# Break-even accuracy of virtual metrology against sampled metrology

A copper seed layer is sputtered on one wafer per run. Its thickness drifts, and the deposition time is corrected before each run. Two sources of information compete: a thickness computed for every wafer from the logged sputter power (virtual metrology), or a real thickness measurement on one wafer in 12. This page derives how noisy the computed thickness may be before the sparse measurement becomes the better guide.

## Model and conventions

Runs are numbered $k=1,2,\dots$. The thickness is

$$x_k = r\,t_k + d_k ,$$

where $t_k$ is the deposition time, $r$ is a known nominal rate and $d_k$ is the disturbance. The disturbance is a random walk,

$$d_{k+1}=d_k+w_k ,\qquad \mathrm{E}\,w_k=0,\qquad \mathrm{Var}\,w_k=Q>0 .$$

The two schemes supply the following data.

- **Virtual metrology.** Every run gives a computed thickness $z_k=x_k+v_k$ with $\mathrm{E}\,v_k=0$ and $\mathrm{Var}\,v_k=R\ge 0$. Subtracting the known term $r\,t_k$ leaves the reading $y_k=z_k-r\,t_k=d_k+v_k$.
- **Sampled metrology.** Every $m$-th run gives $x_k$ without noise, hence $d_k$ itself. The other runs give nothing.

All $w_k$ and $v_k$ are mutually uncorrelated, and uncorrelated with the starting disturbance. Data from run $k$ are available before run $k+1$ starts.

Let $\hat d_{k+1}$ be the prediction of $d_{k+1}$ from data up to run $k$. For a target thickness $T$, the controller sets $t_{k+1}=(T-\hat d_{k+1})/r$. Then

$$x_{k+1}-T=d_{k+1}-\hat d_{k+1},$$

so the prediction error of the disturbance is the thickness error of the wafer. Its variance is the quantity we compare. Each scheme uses its best linear predictor, and the variance is averaged over a long sequence of runs.

## Result

Virtual metrology has the lower average prediction variance if and only if

$$\boxed{R<\frac{Q\,(m^2-1)}{4}}$$

At equality the two schemes tie. For $m=1$ the bound is zero, and no noisy reading can beat a noiseless measurement of every run.

## Route 1: follow the variance from run to run

This route updates a prediction each time a reading arrives and tracks its error variance.

**Step 1: use one reading.** Let $P_k$ be the variance of $d_k-\hat d_k$ before run $k$ is read. The surprise in the reading is

$$y_k-\hat d_k=(d_k-\hat d_k)+v_k .$$

Because $\hat d_k$ is the best linear predictor, its error is uncorrelated with all earlier readings. So is $v_k$. The surprise therefore brings a new direction, orthogonal to the old data, and the best linear estimate after the reading has the form $\hat d_k+K(y_k-\hat d_k)$. Its error is $(1-K)(d_k-\hat d_k)-Kv_k$, with variance

$$(1-K)^2P_k+K^2R .$$

Setting the derivative with respect to $K$ to zero gives

$$K=\frac{P_k}{P_k+R},\qquad \text{variance after the reading}=\frac{P_kR}{P_k+R}.$$

**Step 2: move to the next run.** The walk adds an uncorrelated step of variance $Q$, so

$$P_{k+1}=Q+\frac{P_kR}{P_k+R}.$$

**Step 3: find the steady value.** A fixed point $P$ satisfies $(P-Q)(P+R)=PR$, which is

$$P^2-QP-QR=0 .$$

The positive root is

$$P=\frac{Q+\sqrt{Q^2+4QR}}{2}.$$

**Step 4: show that the recursion reaches it.** Subtract the fixed-point equation from the recursion:

$$P_{k+1}-P=\frac{R^2}{(P_k+R)(P+R)}\,(P_k-P).$$

From the second run on, $P_k\ge Q$. Also $P\ge Q$. The factor is therefore at most $R^2/(Q+R)^2<1$, and the difference shrinks geometrically. The start-up runs drop out of the long-run average, which equals $P$.

**Step 5: treat the sampled scheme with the same bookkeeping.** A noiseless measurement sets the error variance to zero. The next run is then predicted with variance $Q$. Each unmeasured run adds another $Q$. Over one cycle the prediction variances are $Q,2Q,\dots,mQ$, where the last belongs to the next wafer to be measured, predicted before its measurement. Their average is

$$S=\frac1m\sum_{a=1}^{m}aQ=\frac{(m+1)Q}{2}.$$

**Step 6: compare.** Define $F(p)=p^2-Qp-QR$. It vanishes at $P$ and increases for $p>Q/2$. Both $P$ and $S$ are at least $Q$, so $P<S$ holds if and only if $F(S)>0$. Now

$$F(S)=S(S-Q)-QR=\frac{(m+1)Q}{2}\cdot\frac{(m-1)Q}{2}-QR .$$

This is positive if and only if $R<Q(m^2-1)/4$. ∎

## Route 2: choose all the weights at once

This route writes the prediction as one weighted sum over the past and minimises over the weights.

**Step 1: write the error.** Take

$$\hat d_{k+1}=\sum_{j\ge0}g_j\,y_{k-j},\qquad \sum_{j\ge0}g_j=1 .$$

The weights sum to one so that the unknown level of the walk cancels. The walk gives $d_{k+1}-d_{k-j}=w_k+w_{k-1}+\dots+w_{k-j}$. Collect the coefficient of each step with the tail sums

$$G_i=\sum_{j\ge i}g_j,\qquad G_0=1,\qquad g_i=G_i-G_{i+1}.$$

The error becomes

$$d_{k+1}-\hat d_{k+1}=\sum_{i\ge0}G_i\,w_{k-i}-\sum_{i\ge0}g_i\,v_{k-i}.$$

All terms are uncorrelated, so the variance is

$$J=\sum_{i\ge0}\left[\,Q\,G_i^2+R\,(G_i-G_{i+1})^2\right].$$

The first part penalises old data, and the second penalises reliance on a few noisy readings.

**Step 2: find the stationary weights.** Let $R>0$. Setting the derivative with respect to $G_i$ to zero for $i\ge1$ gives

$$Q\,G_i=R\,(G_{i+1}-2G_i+G_{i-1}).$$

The solution that starts at $G_0=1$ and decays is $G_i=\rho^i$, where $0<\rho<1$ and

$$\rho+\frac1\rho=2+\frac QR,\qquad\text{or}\qquad \frac QR=\frac{(1-\rho)^2}{\rho}.$$

**Step 3: prove that this is the minimum.** Put $G_i=\rho^i+h_i$ with $h_0=0$ and $\sum h_i^2$ finite. The part of $J$ linear in $h$ is

$$2\sum_{i\ge1}h_i\,\rho^i\left[Q+R\left(2-\rho-\frac1\rho\right)\right]=0 ,$$

after the terms in $h_i-h_{i+1}$ are regrouped by $h_i$. What remains is

$$J=J_{\min}+\sum_{i\ge0}\left[Qh_i^2+R(h_i-h_{i+1})^2\right]\ge J_{\min}.$$

**Step 4: evaluate it.** The geometric series gives

$$J_{\min}=\frac{Q+R(1-\rho)^2}{1-\rho^2}.$$

Insert $Q=R(1-\rho)^2/\rho$:

$$J_{\min}=\frac{R(1-\rho)^2}{(1-\rho)(1+\rho)}\cdot\frac{1+\rho}{\rho}=\frac{R(1-\rho)}{\rho}.$$

**Step 5: treat the sampled scheme with the same formula.** Suppose the last measured run lies $a$ runs before the predicted one, with $a=1,\dots,m$. Newer runs carry no data, so $g_j=0$ for $j<a-1$. This forces $G_0=\dots=G_{a-1}=1$. There is no reading noise, hence

$$J=Q\sum_{i\ge0}G_i^2\ge aQ .$$

Equality is reached by setting all later tails to zero, which places the full weight on the last measurement. Each $a$ from 1 to $m$ occurs once per cycle, so the average is again $(m+1)Q/2$.

**Step 6: compare.** Virtual metrology wins if and only if

$$\frac{R(1-\rho)}{\rho}<\frac{m+1}{2}\,Q=\frac{m+1}{2}\cdot\frac{R(1-\rho)^2}{\rho}.$$

Cancel the positive factor $R(1-\rho)/\rho$:

$$1-\rho>\frac{2}{m+1},\qquad\text{or}\qquad \rho<\frac{m-1}{m+1}.$$

For $m=1$ no positive $\rho$ qualifies. For $m>1$, note that $Q/R=(1-\rho)^2/\rho$ falls as $\rho$ rises on $(0,1)$. The condition on $\rho$ is therefore equivalent to

$$\frac QR>\frac{4}{(m+1)^2}\cdot\frac{m+1}{m-1}=\frac{4}{m^2-1},$$

which is $R<Q(m^2-1)/4$. The remaining case $R=0$ is direct: the newest reading gives variance $Q$, which is below $(m+1)Q/2$ if and only if $m>1$. ∎

## What each route assumes

Both routes use the shared model: a random walk with constant $Q$, unbiased readings with constant $R$, uncorrelated noises, known $r$, no data delay and noiseless samples at a fixed interval. Both use means and variances alone, so neither needs a Gaussian distribution. If all the random quantities are jointly Gaussian, the best predictor of any form is linear, and the result then covers nonlinear predictors too.

They differ in the following points.

| | Route 1 | Route 2 |
|---|---|---|
| Past data | Finite record that grows | Infinite record |
| Starting level | Known mean, finite positive variance $P_1$ | Unknown; removed by $\sum g_j=1$ |
| Steady state | Proved as a limit | Built into the infinite record |
| Optimality | Orthogonality of the surprise to earlier data | Direct minimum of a quadratic sum |
| Convergence needed | Geometric shrinking of $P_k-P$ | Error sums that converge in mean square |

The routes meet in the gain. From Route 2, $P+R=R/\rho$, so Route 1's steady gain is $K=P/(P+R)=1-\rho$. The predictor is an exponentially weighted moving average with weight $1-\rho$.

## Reading the result

**In terms of standard deviations.** Let $\sigma_w=\sqrt Q$ and $\sigma_v=\sqrt R$. The condition is $\sigma_v<\tfrac12\sqrt{m^2-1}\;\sigma_w$.

**In terms of the controller weight.** Virtual metrology wins if and only if its optimal weight exceeds $2/(m+1)$.

| Interval $m$ | Largest $R/Q$ | Largest $\sigma_v/\sigma_w$ | Break-even weight |
|---|---|---|---|
| 2 | 0.7500 | 0.866 | 0.667 |
| 3 | 2.000 | 1.41 | 0.500 |
| 6 | 8.750 | 2.96 | 0.286 |
| 12 | 35.75 | 5.98 | 0.154 |

## Worked case: the copper seed

Take an assumed drift step of $\sigma_w=$ 0.3 nm per wafer and one measured wafer in 12. The sampled scheme has an average prediction variance of 0.585 nm², a root-mean-square thickness error of 0.765 nm. The break-even noise of the computed thickness is $\sigma_v=$ 1.79 nm.

Compare two model predictors with assumed noise levels.

| Predictor | $\sigma_v$ (nm) | Prediction variance (nm²) | RMS thickness error (nm) | Optimal weight | Better scheme |
|---|---|---|---|---|---|
| A | 1.2 | 0.408 | 0.639 | 0.221 | Virtual |
| B | 2.4 | 0.766 | 0.875 | 0.117 | Sampled |

Predictor A wins although its noise per reading is larger than the sampled scheme's RMS error, because the moving average combines many readings.

The noise $\sigma_v$ of the computed thickness is varied in the plot of the RMS thickness error, with $\sigma_w=$ 0.3 nm and $m=$ 12 held fixed and the virtual scheme at its optimal weight for each $\sigma_v$. The virtual scheme's error rises with $\sigma_v$ and crosses the constant level of the sampled scheme at the break-even noise of 1.79 nm.

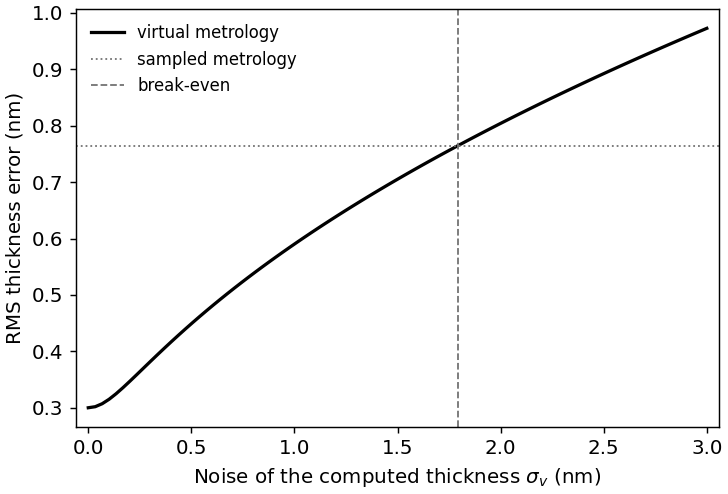

The comparison concerns the average over a cycle. For a wafer $a$ runs after a measurement, the sampled scheme has variance $aQ$. It beats predictor A while $a<P/Q=$ 4.53 and loses for the later wafers of the cycle.

## If the controller weight is fixed

Suppose the moving average runs with a preset weight $\lambda$, where $0<\lambda\le1$. Its tail sums are $G_i=(1-\lambda)^i$, and Route 2's formula for $J$ gives

$$V(\lambda)=\frac{Q+\lambda^2R}{\lambda(2-\lambda)}.$$

Requiring $V(\lambda)<(m+1)Q/2$ and solving for $R$ gives

$$R<Q\left[\frac{m+1}{\lambda}-\frac{m+1}{2}-\frac1{\lambda^2}\right]
=Q\left[\frac{m^2-1}{4}-\left(\frac1\lambda-\frac{m+1}{2}\right)^2\right].$$

The squared term is the tolerance lost to the preset weight. It vanishes at $\lambda=2/(m+1)$, where the boxed bound returns. If the bracket is not positive, virtual metrology with that weight cannot win for any $R$.

For an assumed $\lambda=$ 0.3, the break-even noise in the copper-seed model falls to 1.52 nm. Predictor A still passes, with a variance of 0.431 nm².

## Getting $Q$ and $R$ from the log

The measured wafers supply both parameters within the model.

1. On each measured wafer, $z_k-x_k=v_k$. The variance of these differences is $R$.
2. Between successive measured wafers, $d_{k+m}-d_k$ is a sum of $m$ steps. Its variance is $mQ$, with $d_k=x_k-r\,t_k$.

The virtual readings alone also contain both parameters. The difference $y_{k+1}-y_k=w_k+v_{k+1}-v_k$ has variance $Q+2R$, and neighbouring differences have covariance $-R$. Their correlation is $-R/(Q+2R)$, whose magnitude increases with $R/Q$. The break-even condition becomes

$$\frac{R}{Q+2R}<\frac{m^2-1}{2(m^2+1)}=\frac12-\frac1{m^2+1}.$$

For $m=$ 12 the threshold is 0.4931, while the magnitude approaches $1/2$ as $R/Q$ grows without limit. The whole region in which sampling wins is compressed into a correlation interval of width 0.00690. The two variances from measured wafers give $R/Q$ directly.